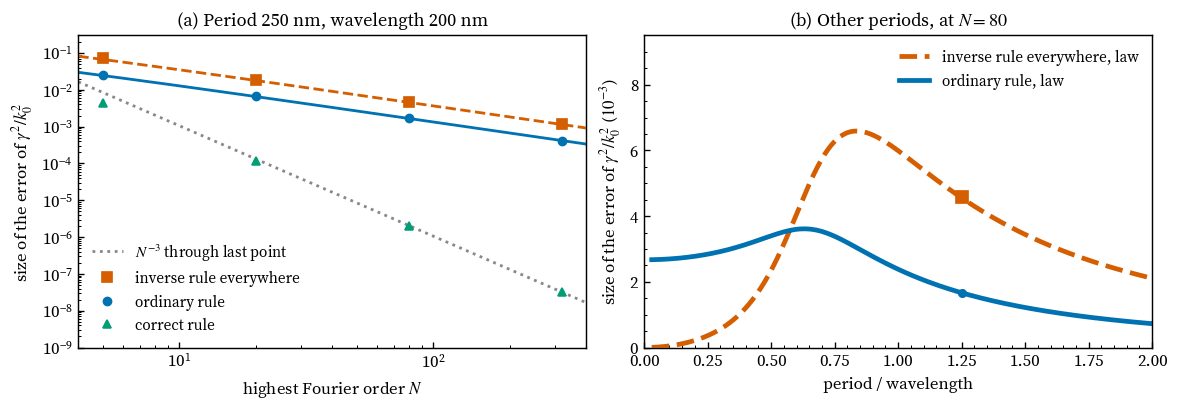

You can get a decision out of this, but it takes two panels and five solver runs. I'm assuming your problem is the usual one: a Fourier grating code whose mode constant keeps drifting as you add orders, and no documentation on how it multiplies permittivity by field.

The figure is for the fundamental mode of a lossless grating with vertical walls: ridges of relative permittivity 4 filling 40% of the period, grooves of 1, and the magnetic field along the lines. $\gamma$ is the propagation constant down the ridges, $k_0$ is $2\pi$/wavelength, and $N$ is the highest Fourier order kept.

There are two candidate explanations for a slow drift:

- **Ordinary rule.** The code expands $\varepsilon$ and multiplies truncated series. This fails for $\varepsilon E_x$, because the field component across the wall jumps where $\varepsilon$ jumps.
- **Inverse rule everywhere.** The code expands $1/\varepsilon$ instead and inverts the matrix. That repairs $\varepsilon E_x$, but it is also applied to $\varepsilon E_z$, where $E_z$ is continuous and the ordinary rule was fine.

**Step 1: check that you have this problem at all.**

Run period/wavelength = 1.25 at $N=20$, 80 and 320, and take the two successive differences of $\gamma^2/k_0^2$. You don't need the exact answer for this. In panel (a), the blue and orange points fall by about four for each fourfold increase in $N$, so the first difference should be about four times the second. If you get something near 60, your code is on the teal triangles and you can stop. (Keep these values of $N$: with a 40% ridge, the teal error also depends on how $N$ fits the ridge width, and multiples of 5 keep that effect constant.)

A ratio of four doesn't tell you which rule is to blame, since the blue and orange lines are parallel. Their heights differ, but I wouldn't base a diagnosis on one height. A change of period gives a stronger test.

**Step 2: choose the second period from panel (b).**

Start at the two markers, at 1.25, and look for a period where the two explanations predict different *changes*.

Going right is a waste of computer time. By 2.00 both curves have dropped to a little under half their marker values, so either explanation would fit the result.

Now go left, to 0.25. The dashed curve falls from about 4.6 to below 0.5, roughly a tenth or less. Follow the solid curve between the same two positions and note which way it has moved. That difference in direction is your test.

The physics behind it is simple. The ordinary rule's error scales with the square of the magnetic field at the wall. The other error scales with the square of $E_z$ there, and $E_z$ is proportional to the sideways slope of the magnetic field. When the period is much shorter than the wavelength, the magnetic field is nearly uniform across it: plenty of field at the wall, hardly any slope. One error survives and the other dies.

**Step 3: run it.**

Keep the wavelength, permittivities and 40% ridge fraction fixed, and shrink the period to a fifth (250 nm to 50 nm, if your wavelength is 200 nm). Run $N=80$ and 320 there. At each period form

$$D=\left|\frac{\gamma^2(80)-\gamma^2(320)}{k_0^2}\right|.$$

For an error proportional to $1/N$, $D$ is three quarters of the error at $N=80$. That factor cancels in the ratio

$$R=\frac{D(0.25)}{D(1.25)}.$$

| Result | Diagnosis |
|---|---|
| $R$ above 1 | ordinary rule, trouble in $\varepsilon E_x$ |
| $R$ around 0.1 or less | inverse rule everywhere, trouble in $\varepsilon E_z$ |
| anything well between | neither explanation alone; look for another source of error |

Print at least six decimals, because the smaller $D$ may be only a few $10^{-4}$.

The curves in (b) are leading-order laws for large $N$; the markers are the full calculations shown there. That's good enough here, because the predicted values of $R$ differ by a factor of about twenty.

If you'd rather pick your own pair of periods, read each curve at both and divide: that is the $R$ each explanation predicts, and you want the two values far apart. Don't be put off by the crossing near 0.57. The errors are equal in size there, but compared with 1.25 the solid curve has roughly doubled while the dashed one has dropped by about a fifth.

**A second check from the same runs.**

The figure plots the *size* of the error, so the sign is lost, but your output still has it. The ordinary rule puts $\gamma^2$ too high, so it should sink as $N$ grows. The inverse rule everywhere puts it too low, so it should climb. The direction of drift and $R$ should name the same culprit.

**And the number you wanted.**

Once step 1 has confirmed the $1/N$ behaviour, you can remove most of the remaining error without touching the code:

$$\gamma^2_\infty\approx\gamma^2(320)+\tfrac13\left[\gamma^2(320)-\gamma^2(80)\right].$$

Don't carry this recipe over to metals or absorbing ridges: the laws behind panel (b) assume real, positive permittivities.